# What moves a tunnelling mass

In a reverse-biased diode, electrons tunnel across the gap at a rate $G$ per volume. The slope of $\ln(G/F^2)$ against $1/F$, with $F$ the field, gives the reduced mass $m_r$, which varies as the slope squared. For a two-band model with roughly germanium-like parameters, each curve shows what one error does to the mass read from the local slope.

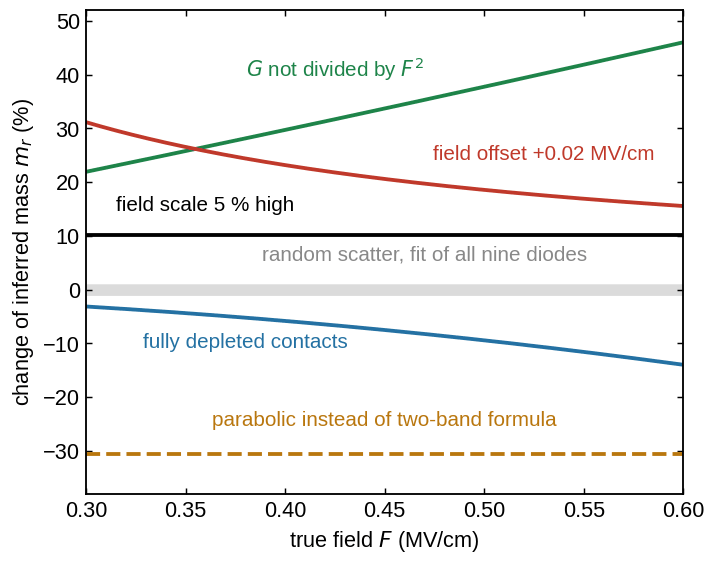

1. **Grey band.** Random scatter in the synthetic data costs about 1 %. Every curve lies outside the band, so averaging over more diodes would cure the smallest problem.

2. **Flat lines.** The 5 % scale error multiplies the slope equally at all fields; the parabolic formula changes only the conversion from slope to mass. Neither bends the plot, so its straightness gives no warning. The choice of formula moves the mass three times as far.

3. **Red and green.** Their crossing divides the range. To its left the offset does more harm, being a larger fraction of a weak field; to its right the missing division does, since it adds $2F$ to the slope.

4. **Blue.** Depletion takes a share of the voltage that grows with field. Minor at the left edge, it outweighs the scale error above about 0.52 MV/cm. Full depletion is an assumption here; contacts doped this heavily would respond differently.